# Dilution and random strains in the cooperative Jahn–Teller transition

## Result

A fraction $x$ of the sites of a lattice carries Jahn–Teller ions, each with two orbital states $s=\pm1$ that favour opposite signs of one strain component. The ions interact through the uniform strain with a coupling energy $J>0$. Frozen local strains add to each ion a random field $h$, measured as an energy and drawn from an even probability density $P(h)$ that does not increase with $|h|$. With $k$ for the Boltzmann constant, and under the premises listed below, four statements hold.

**Equation of state.** The order parameter $m$, the mean of $s$ over the Jahn–Teller ions, obeys

$$m=\int_{-\infty}^{\infty}P(h)\,\tanh\frac{xJm+h}{kT}\,dh . \tag{1}$$

**Dilution alone.** Without random fields the crystal distorts below a temperature $T_D$ given by

$$kT_D=xJ , \tag{2}$$

so that the ground state is distorted at every $x>0$.

**Dilution with random fields.** The transition is continuous, and $T_D$ is the single root of

$$\frac{xJ}{kT_D}\int_{-\infty}^{\infty}P(h)\,\operatorname{sech}^2\frac{h}{kT_D}\,dh=1 . \tag{3}$$

It lies below $xJ/k$, falls as $x$ is lowered, and reaches zero at the critical concentration $x_c$ defined by

$$2x_cJ\,P(0)=1 . \tag{4}$$

For $x\le x_c$ there is no uniform distortion at any temperature.

**Two distributions.** For a Gaussian of standard deviation $\sigma_h$, and for a Lorentzian of half width at half maximum $\Gamma$,

$$x_c^{\mathrm G}=\sqrt{\frac{\pi}{2}}\,\frac{\sigma_h}{J},\qquad x_c^{\mathrm L}=\frac{\pi\Gamma}{2J}. \tag{5}$$

## Premises and conventions

1. **Dilution.** The lattice has $N$ equivalent sites, with a crystal volume $v$ per site. Site $j$ holds an active (Jahn–Teller) ion, $n_j=1$, with probability $x$, and an inactive ion, $n_j=0$, otherwise. The $n_j$ are independent and frozen.
2. **Two states and one strain.** An active ion has two states, $s_j=\pm1$, with no tunnelling between them. A strain $\varepsilon$ of one symmetry type shifts their energies by $-g\varepsilon s_j$, with $g>0$. Without random fields, reversing $\varepsilon$ together with all the $s_j$ leaves the energy unchanged.
3. **Elastic coupling.** The uniform strain $\varepsilon$ is a classical variable with energy $\tfrac12Nvc_0\varepsilon^2$, where $c_0$ is the elastic constant in the absence of Jahn–Teller coupling. The model contains no other interaction between the ions and no external stress. The parameters $g$, $v$ and $c_0$ depend on neither $x$ nor $T$.
4. **Random strains.** A frozen local strain $\varepsilon_j$ adds the field $h_j=g\varepsilon_j$ at site $j$. The $h_j$ are independent of each other and of the $n_j$. They share one even, normalised density $P(h)$, which does not depend on $T$, nor on $x$ except where this is stated.
5. **Shape of the distribution.** When random fields are present, $P$ has bounded derivatives up to the fourth order, $P'(h)\le0$ for $h>0$, and $P''(0)<0$.
6. **Equilibrium.** The $s_j$ and $\varepsilon$ are in thermal equilibrium, and the limit $N\to\infty$ is taken.

The two levels of an active ion lie at $\mp(g\varepsilon+h_j)$, so a field $h$ alone produces a splitting $2|h|$. The order parameter is normalised per active ion, so that $|m|\le1$ at every concentration. Integrals without limits run over the whole real axis.

## Derivation

### Step 1. The Hamiltonian and the meaning of J

Premises 1 to 4 give the energy

$$H=\tfrac12Nvc_0\varepsilon^2-\sum_j n_j\,(g\varepsilon+h_j)\,s_j . \tag{6}$$

Introduce the uniform field $u=g\varepsilon$, which is an energy. Then

$$H=\frac{Nu^2}{2J}-\sum_j n_j\,(u+h_j)\,s_j,\qquad J=\frac{g^2}{vc_0}. \tag{7}$$

For a fixed set of $s_j$ this is least at $u=(J/N)\sum_j n_js_j$, where the terms that contain $u$ add up to $-(J/2N)\left(\sum_j n_js_j\right)^2$. The strain therefore couples each pair of active ions $j,l$ with the energy $-(J/N)s_js_l$, whatever their distance. Thus $J$ is the sum of the couplings of one ion to all others in the undiluted lattice, and in the diluted lattice this sum is $xJ$.

### Step 2. The free energy and the equation of state

At fixed $u$ the ions are independent. The sum over $s_j=\pm1$ gives a factor $2\cosh[(u+h_j)/kT]$ for each active ion, and the thermal mean of its state variable is

$$\langle s_j\rangle=\tanh\frac{u+h_j}{kT}.$$

Collect the values of these factors at $u=0$ in a prefactor $Z_0$ that does not depend on $u$. The partition function is then

$$Z=Z_0\int e^{-Nf_N(u)/kT}\,du,$$

$$f_N(u)=\frac{u^2}{2J}-\frac{kT}{N}\sum_j n_j\ln\frac{\cosh[(u+h_j)/kT]}{\cosh(h_j/kT)} .$$

The slope of $\ln\cosh z$ lies between $-1$ and $1$, so each logarithm is bounded in magnitude by $|u|/kT$, however large $h_j$ is. The terms of the sum are therefore independent, identically distributed and bounded, and the law of large numbers applies. Because $n_j$ and $h_j$ are independent, the mean of each term is $x$ times an average over $P$. The free energy per site, measured from its value at $u=0$, tends to

$$f(u)=\frac{u^2}{2J}-xkT\int P(h)\ln\frac{\cosh[(u+h)/kT]}{\cosh(h/kT)}\,dh . \tag{8}$$

The integral converges for every normalised $P$, including the Lorentzian, for which the mean of $|h|$ diverges.

The same bound on the slope makes the convergence of $f_N$ uniform on finite intervals of $u$, and it gives $f_N\ge u^2/2J-|u|$, which suppresses large $|u|$. By Laplace's method the integral for $Z$ is then dominated, as $N\to\infty$, by the global minimum of $f$. Differentiation of (8) gives

$$f'(u)=\frac uJ-xG(u),\qquad G(u)=\int P(h)\tanh\frac{u+h}{kT}\,dh . \tag{9}$$

Here and below, differentiation under the integral is allowed because $P$ is integrable and $\tanh$ and its derivatives are bounded.

The function $G(u)$ is the mean of $\langle s_j\rangle$ over the active ions, so $m=G(u)$. At a minimum $f'(u)=0$, which means

$$u=xJm,\qquad \varepsilon=\frac{xg\,m}{vc_0}. \tag{10}$$

Inserting $u=xJm$ into $m=G(u)$ gives (1). Since $P$ is even, $G$ is odd and $f$ is even. Hence $m=0$ solves (1) at every temperature, and nonzero solutions come in pairs $\pm m$ that describe two domains of opposite strain. We take the domain with $m\ge0$.

### Step 3. Dilution without random fields

For $P(h)=\delta(h)$, equation (1) reads

$$m=\tanh\frac{xJm}{kT}.$$

The ratio $\tanh z/z$ falls strictly from 1 to 0 as $z$ runs from 0 to $\infty$. If $xJ\le kT$, then $f'(u)=u/J-x\tanh(u/kT)$ is positive for all $u>0$, and the minimum is at $u=0$. If $xJ>kT$, then $f'$ is negative at small $u$ and changes sign once, so the minimum is at a nonzero $u$. The boundary between the two cases is $kT_D=xJ$, which is (2).

Concentration and temperature enter this equation through the single ratio $xJ/kT=T_D/T$. Dilution alone thus rescales the temperature axis, and $m\to1$ as $T\to0$ for every $x>0$.

### Step 4. With random fields the transition is continuous

To locate the transition by linearising (1), we must first exclude a jump to a distant minimum of $f$. This follows from the concavity of $G$. Define

$$K(E)=\frac1{kT}\operatorname{sech}^2\frac{E}{kT},$$

which is even, positive and strictly decreasing in $|E|$. Differentiating $G$ and replacing $h$ by $-h$ gives

$$G'(u)=\int P(h)\,K(u-h)\,dh .$$

Differentiate once more and integrate by parts. The boundary terms vanish because $P$ is bounded and $K$ decays, so $G''(u)=\int P'(h)K(u-h)\,dh$. Since $P'$ is odd, the negative half of the axis can be folded onto the positive half:

$$G''(u)=\int_0^\infty P'(h)\,\bigl[K(u-h)-K(u+h)\bigr]\,dh . \tag{11}$$

For $u>0$ and $h>0$ we have $|u-h|<u+h$, so the bracket is positive. By premise 5, $P'(h)$ is nowhere positive on this range and is negative at small $h$. Therefore $G''(u)<0$ for all $u>0$.

A strictly concave function with $G(0)=0$ has a strictly decreasing ratio $G(u)/u$. This ratio starts at the susceptibility

$$\chi(T)=G'(0)$$

and tends to zero at large $u$, because $G<1$. Now write (9) as

$$f'(u)=\frac uJ\left[1-xJ\,\frac{G(u)}{u}\right]. \tag{12}$$

The bracket increases strictly with $u$, from $1-xJ\chi$ to 1, and there are two cases.

- If $xJ\chi\le1$, then $f'>0$ for all $u>0$. The global minimum is $u=0$, and the crystal is undistorted.
- If $xJ\chi>1$, the bracket has a single zero. The free energy falls up to this point and rises beyond it, so the zero is the global minimum, and $m>0$.

As $xJ\chi$ approaches 1 from above, the zero moves to $u=0$. Indeed, if it stayed above some $u_1>0$, continuity would give $xJG(u_1)/u_1\ge1$ at the point where $xJ\chi=1$, which contradicts the strict decrease of $G(u)/u$. The order parameter therefore vanishes continuously, and the phase boundary is

$$xJ\,\chi(T_D)=1 .$$

With $\chi=\int P(h)K(h)\,dh$ this is (3).

### Step 5. The critical concentration

The substitution $h=kTt$ moves the temperature into the argument of $P$:

$$\chi(T)=\int P(kTt)\,\operatorname{sech}^2t\;dt . \tag{13}$$

Three properties follow.

First, $d\chi/dT=k\int t\,P'(kTt)\operatorname{sech}^2t\,dt$ is negative, because $tP'(kTt)$ is nowhere positive and is negative at small nonzero $t$. The susceptibility thus rises strictly on cooling.

Second, $K(h)<1/kT$ for $h\ne0$, and $P$ is normalised, so $\chi<1/kT$. In particular $\chi\to0$ at high temperature.

Third, the integrand of (13) is bounded by $P(0)\operatorname{sech}^2t$. By dominated convergence, and with $\int\operatorname{sech}^2t\,dt=2$,

$$\lim_{T\to0}\chi(T)=2P(0). \tag{14}$$

The random fields thus replace the divergent susceptibility $1/kT$ of Step 3 by one that saturates.

As $T$ falls from infinity to zero, $\chi$ takes each value between $0$ and $2P(0)$ once. The equation $\chi(T_D)=1/xJ$ consequently has a single positive root if $2xJP(0)>1$, and none otherwise. The threshold is (4). The first property shows that $T_D$ falls when $x$ is lowered, the second gives $kT_D<xJ$, and the third shows that $T_D\to0$ as $x$ decreases to $x_c$. For $x\le x_c$ we have $xJ\chi<1$ at every $T>0$, and Step 4 gives $m=0$. If (4) yields $x_c\ge1$, not even the undiluted lattice distorts.

### Step 6. The ground state

As $T\to0$ the hyperbolic tangent in (9) becomes the sign of $u+h$. The contributions from $h>u$ and $h<-u$ cancel because $P$ is even, which leaves $G(u)=2\int_0^uP(h)\,dh$. The ground-state order parameter $m_0$ obeys

$$m_0=2\int_0^{xJm_0}P(h)\,dh . \tag{15}$$

Here $G(u)/u$ is the mean of $2P$ over the interval from $0$ to $u$, and it falls strictly from $2P(0)$. By (12), a nonzero solution exists and is the minimum when $2xJP(0)>1$, in agreement with (4).

This form explains why the central value of $P$ sets the threshold. At $T=0$ and $u=0$ each ion follows the sign of its own random field. A small $u>0$ reverses the ions with $-u<h<0$. They make up a fraction $P(0)u$ of the active ions, and each changes $s$ by 2, so $m=2P(0)u$. By (10) this polarisation sustains a field $xJm=2xJP(0)u$. The distortion grows when the sustained field exceeds the field that caused it.

## The Gaussian and the Lorentzian

Both densities satisfy premise 5.

### Gaussian fields

For

$$P(h)=\frac{1}{\sqrt{2\pi}\,\sigma_h}\exp\left(-\frac{h^2}{2\sigma_h^2}\right)$$

the central value is $P(0)=1/(\sqrt{2\pi}\,\sigma_h)$. Equation (4) gives $x_c=\sqrt{2\pi}\,\sigma_h/2J$, which is the first formula of (5).

Dividing $\chi(T_D)=1/xJ$ by $2P(0)=1/x_cJ$, and using (13), gives the phase boundary with $x$ as an explicit function of $T_D$:

$$\frac{x_c}{x}=\int_0^\infty\exp\left[-\frac12\left(\frac{kT_D\,t}{\sigma_h}\right)^2\right]\operatorname{sech}^2t\;dt . \tag{16}$$

The ground-state equation (15) becomes

$$m_0=\operatorname{erf}\frac{xJm_0}{\sqrt2\,\sigma_h}. \tag{17}$$

For $\sigma_h\ll xJ$, insert $\operatorname{sech}^2z=1-z^2+O(z^4)$ into (3). The mean of $h^2$ is $\sigma_h^2$, so $kT_D=xJ\,[1-(\sigma_h/kT_D)^2+\dots]$. Replacing $kT_D$ by $xJ$ in the correction gives

$$kT_D\simeq xJ-\frac{\sigma_h^2}{xJ}.$$

Weak Gaussian fields lower $T_D$ in second order of their width.

### Lorentzian fields

For

$$P(h)=\frac{1}{\pi}\,\frac{\Gamma}{h^2+\Gamma^2}$$

the central value is $P(0)=1/\pi\Gamma$, and (4) gives the second formula of (5). The ground-state equation (15) becomes

$$m_0=\frac2\pi\arctan\frac{xJm_0}{\Gamma}. \tag{18}$$

The average at finite temperature can also be done in closed form. Start from the partial-fraction expansion

$$\tanh\frac{E}{kT}=2kT\sum_{n=0}^\infty\frac{E}{E^2+\omega_n^2},\qquad \omega_n=\left(n+\tfrac12\right)\pi kT .$$

All terms have the sign of $E$, so the partial sums are bounded by 1 in magnitude and the series may be averaged term by term. With $E=u+h$, each fraction is the real part of $1/(u+h+i\omega_n)$, whose pole lies in the lower half of the complex $h$ plane. Closing the contour in the upper half plane encloses the pole of $P$ at $h=i\Gamma$, with residue $1/2\pi i$. Hence

$$\int\frac{P(h)\,dh}{u+h+i\omega_n}=\frac{1}{u+i(\omega_n+\Gamma)} .$$

The average thus replaces $\omega_n$ by $\omega_n+\Gamma$. The digamma function $\psi$ satisfies $\operatorname{Im}\psi(a+ib)=\sum_{n\ge0}b/[(n+a)^2+b^2]$ for real $a>0$ and real $b$, so

$$G(u)=2kT\sum_{n=0}^\infty\frac{u}{u^2+(\omega_n+\Gamma)^2}=\frac2\pi\operatorname{Im}\psi\left(\frac12+\frac{\Gamma+iu}{\pi kT}\right).$$

The slope at $u=0$ is

$$\chi(T)=\frac{2}{\pi^2kT}\,\psi'\left(\frac12+\frac{\Gamma}{\pi kT}\right), \tag{19}$$

and the phase boundary is

$$kT_D=\frac{2xJ}{\pi^2}\,\psi'\left(\frac12+\frac{\Gamma}{\pi kT_D}\right). \tag{20}$$

For $\Gamma=0$, the value $\psi'(\tfrac12)=\pi^2/2$ returns (2). For $T_D\to0$, the asymptotic form $\psi'(z)\simeq1/z$ returns $x_c=\pi\Gamma/2J$. For $\Gamma\ll xJ$, expansion with $\psi''(\tfrac12)=-14\zeta(3)$, where $\zeta$ is the Riemann zeta function, gives

$$kT_D\simeq xJ-\frac{28\,\zeta(3)}{\pi^3}\,\Gamma .$$

Weak Lorentzian fields lower $T_D$ in first order of their width, with the coefficient 1.086.

## Consequences

### Approach to the critical concentration

Define a width $w$ from the curvature of $P$ at its centre, $w^2=-P(0)/P''(0)$. It equals $\sigma_h$ for the Gaussian and $\Gamma/\sqrt2$ for the Lorentzian. By premise 5,

$$P(h)=P(0)\left[1-\frac{h^2}{2w^2}+O(h^4)\right],$$

with a remainder bounded by a constant times $h^4$ for all $h$. Insert this into (13) and use $\int t^2\operatorname{sech}^2t\,dt=\pi^2/6$:

$$\chi(T)=2P(0)\left[1-\frac{\pi^2(kT)^2}{24\,w^2}+O(T^4)\right].$$

On the phase boundary the bracket equals $x_c/x$. To leading order in $x-x_c$, therefore,

$$kT_D\simeq\frac{2\sqrt6}{\pi}\,w\,\sqrt{1-\frac{x_c}{x}} . \tag{21}$$

The boundary meets the concentration axis with a vertical tangent.

The same expansion in (15), with $u_0=xJm_0$, gives $m_0=2P(0)u_0\,[1-u_0^2/6w^2+\dots]$. Dividing by $m_0$ shows that this bracket also equals $x_c/x$, so

$$xJm_0\simeq\sqrt6\,w\,\sqrt{1-\frac{x_c}{x}} . \tag{22}$$

The width cancels between (21) and (22). The ratio $xJm_0/kT_D$, which is 1 without random fields, tends to $\pi/2$ as $x\to x_c$ for every density that satisfies premise 5.

### Elastic softening

The isothermal elastic constant $c$ is the second derivative of the free energy per volume, $f/v$, with respect to $\varepsilon=u/g$. In the undistorted phase (9) gives $f''(0)=1/J-x\chi$, and $g^2/vJ=c_0$, so

$$c=\frac{g^2}{v}f''(0)=c_0\,\bigl[1-xJ\chi(T)\bigr]. \tag{23}$$

For $x>x_c$ the elastic constant vanishes at $T_D$. For $x<x_c$ it falls on cooling but stays positive, and by (14) and (4) it tends to $c_0(1-x/x_c)$ at $T=0$.

### A width that depends on concentration

The existence of a transition was decided in Steps 4 and 5 at a fixed $x$. If the density is a function $P(h;x)$ that satisfies premise 5 at each concentration, the criterion for a distorted ground state is therefore $2xJP(0;x)>1$, and (5) becomes an implicit equation for $x_c$. For example, let the width of a Lorentzian be proportional to the fraction of inactive ions, $\Gamma=\Gamma_1(1-x)$ with constant $\Gamma_1$. Then $2x_cJ=\pi\Gamma_1(1-x_c)$, and

$$x_c=\frac{\pi\Gamma_1}{2J+\pi\Gamma_1},$$

which is below 1 for every $\Gamma_1$.

### The role of the shape premise

Equation (4) does not follow from the evenness of $P$ alone. Take $h=\pm h_0$ with equal probabilities and $h_0>0$, which violates premise 5. At $T=0$ equation (8) becomes

$$f(u)=\frac{u^2}{2J}-x\int P(h)\,\bigl(|u+h|-|h|\bigr)\,dh .$$

This equals $u^2/2J$ for $0\le u\le h_0$, and $u^2/2J-x(u-h_0)$ for $u>h_0$. When $xJ>h_0$ there is a second minimum at $u=xJ$, with $f=xh_0-x^2J/2$. It lies below $f(0)=0$ once $xJ>2h_0$. The ground state then jumps from $m_0=0$ to $m_0=1$ at $x=2h_0/J$, although the distribution has no weight at $h=0$.

## Numerical illustration: a model diluted spinel

Consider a model of the spinel $\mathrm{ZnMn}_{2-y}\mathrm{Ga}_y\mathrm O_4$, with the gallium content written as $y$ to keep it distinct from $x$. The two positions per formula unit shared by manganese and gallium form the lattice of premise 1. We take $\mathrm{Mn}^{3+}$ as the active ion and $\mathrm{Ga}^{3+}$ as the inactive one, so that

$$x=1-\frac y2 .$$

The model assumes that each active ion has the two states and the single strain component of premise 2. Its parameters are also assumed: a volume per site $v$ = 0.04 nm³, an elastic constant $c_0$ = 100 GPa, a coupling $g$ = 1.5 eV, and a Gaussian width $\sigma_h$ = 25 meV that is the same at all compositions. All the numbers that follow belong to this model and are not properties of the compound.

**Energy scales.** Equation (7) gives $J$ = 90.1 meV, or $J/k$ = 1046 K. By (10), the strain of the undiluted lattice at $m=1$ is 6.01 %. The root-mean-square random strain is $\sigma_h/g$ = 1.67 %. For comparison we take a Lorentzian with the same half width at half maximum as the Gaussian, $\Gamma=\sqrt{2\ln2}\,\sigma_h$ = 29.4 meV.

**Critical compositions.** Equation (5) gives $x_c^{\mathrm G}$ = 0.348 and $x_c^{\mathrm L}$ = 0.513. The corresponding gallium contents, $y_c=2(1-x_c)$, are 1.30 and 0.974. At equal half widths the ratio $x_c^{\mathrm L}/x_c^{\mathrm G}$ is $\sqrt{\pi\ln2}$ = 1.48, whatever the value of $J$. The Lorentzian has the lower central density, so it needs more active ions to sustain the distortion.

The transition temperature $T_D$ is varied in the figure, which shows the concentration $x=1/[J\chi(T_D)]$ above which the crystal is distorted, for $J$ = 90.1 meV, $\sigma_h$ = 25 meV and $\Gamma$ = 29.4 meV. Without random fields the boundary is the straight line (2) through the origin. With random fields it lies higher and levels off at $x_c^{\mathrm G}$ or $x_c^{\mathrm L}$ as $T_D\to0$, which is the vertical tangent of (21) seen with the axes exchanged.

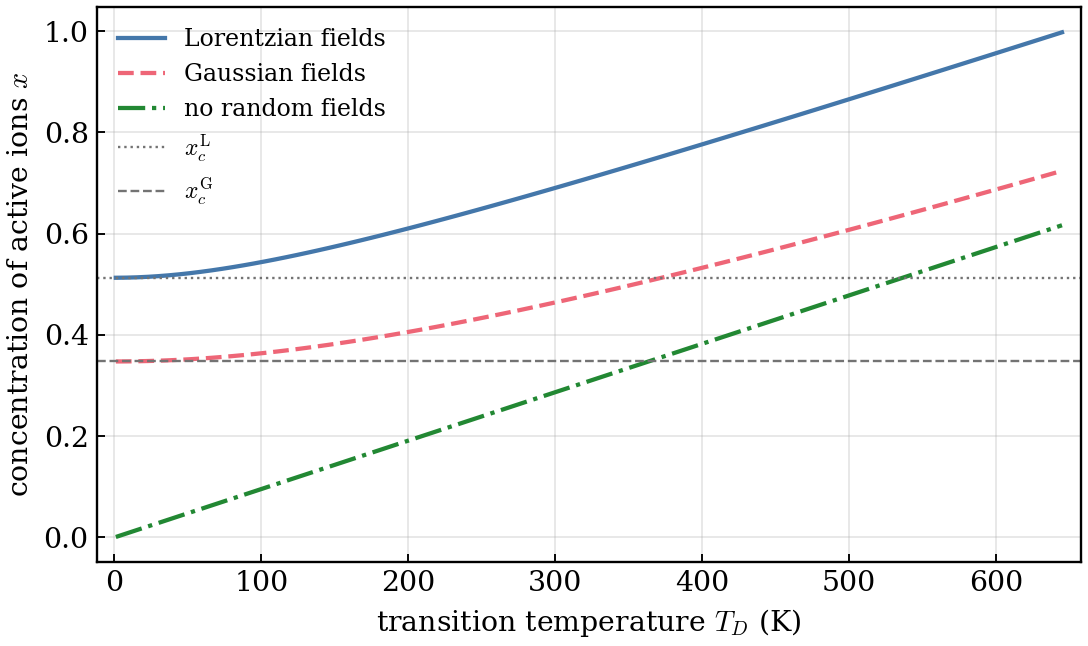

**Phase boundary.** The table lists the transition temperature from (2) without random fields, from (16) for the Gaussian and from (20) for the Lorentzian. The ground-state order parameters are the solutions of (17) and (18) that minimise $f$.

| $y$ | $x$ | $xJ/k$ (K) | Gaussian $T_D$ (K) | Gaussian $m_0$ | Lorentzian $T_D$ (K) | Lorentzian $m_0$ |
|---|---|---|---|---|---|---|
| 0 | 1.0 | 1046 | 965 | 0.9997 | 647 | 0.7332 |
| 0.4 | 0.8 | 837 | 735 | 0.9959 | 427 | 0.6373 |
| 0.8 | 0.6 | 627 | 490 | 0.9627 | 186 | 0.4137 |
| 1.2 | 0.4 | 418 | 188 | 0.6553 | none | 0 |
| 1.4 | 0.3 | 314 | none | 0 | none | 0 |

**One composition at a fixed temperature.** At $y$ = 0.8 and $T$ = 300 K the Gaussian model is below its transition. Equation (1) gives $m$ = 0.798, and (10) gives a spontaneous strain of 2.88 %. The Lorentzian model at the same composition and temperature is above its transition. It has no uniform strain, and (19) and (23) give $c/c_0$ = 0.131.

**Beyond the critical dilution.** At $y$ = 1.4 the concentration is below both critical values. Dilution alone would leave a transition at 314 K, but with either distribution of random fields the model stays undistorted down to $T=0$. There its elastic constant reaches $c/c_0=1-x/x_c$, which is 0.137 for the Gaussian and 0.415 for the Lorentzian.